A light wave stepped through a grid by the finite-difference time-domain method runs slightly late. Finer cells reduce the lag but cost work. The figure treats a plane wave travelling along a grid axis in a uniform, lossless medium. $N$ is the number of cells per wavelength, and the Courant number $S$ is the distance, in cells, that the wave should travel in one time step.

Suppose you can accept a lag of 5° after ten wavelengths. How much more work does $S=0.05$ need than $S=0.5$ to meet that target? No curve shows this ratio, but the two panels together give it.

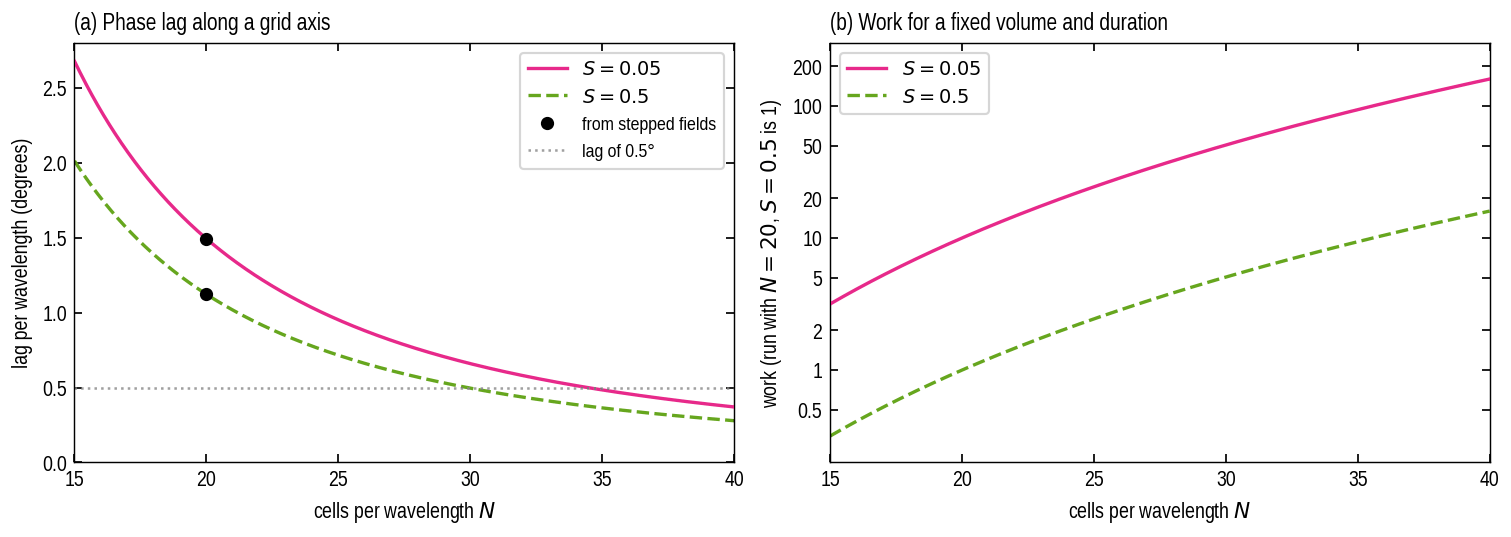

**1. Turn the target into a height.** The lag builds up in proportion to distance, so 5° over ten wavelengths is 0.5° per wavelength. That is the dotted line in panel (a).

**2. Read across, then down.** Follow the dotted line to the dashed green curve: they meet at $N\approx30$. Continue to the solid magenta curve and note its $N$. The smaller time step needs the finer grid. Both difference formulas, in space and in time, underestimate rates of change, and the two errors partly cancel. Shrinking only the time step removes the compensation.

**3. Carry each $N$ to its own curve in panel (b).** Green at $N\approx30$ gives a work of about 5. Now read magenta at the $N$ you noted. The axis is logarithmic, so halfway in height between the 50 and 100 ticks means about 70, not 75.

**4. Divide.** Your magenta work over 5 should come out near 18.

**5. Split the answer into two moves.** At any single $N$, the curves in (b) are a factor of 10 apart, because steps one tenth as long must be ten times as many. The remaining factor, about 1.8, comes from sliding right along the magenta curve to the finer grid. A vertical comparison holds the grid fixed; yours holds the accuracy fixed.

**6. Repeat at another height.** Lay a ruler across panel (a) at 1.0° and go through steps 2 to 4 again. Both works fall to roughly a quarter, while their ratio hardly moves.

The scaling explains why. For a fixed volume and duration, the number of cells grows as $N^3$ and the number of time steps as $N$, so work grows as $N^4$. Over the range drawn, the lag falls nearly as $1/N^2$. Hence, at fixed $S$,

$$\text{work}\propto\frac{1}{(\text{lag})^2}.$$

You can now estimate the price of a target below the bottom of the curves. For 0.1° per wavelength at $S=0.5$, the lag must be five times smaller than on the dotted line, so the work is about $5\times5^2=125$ in the units of panel (b).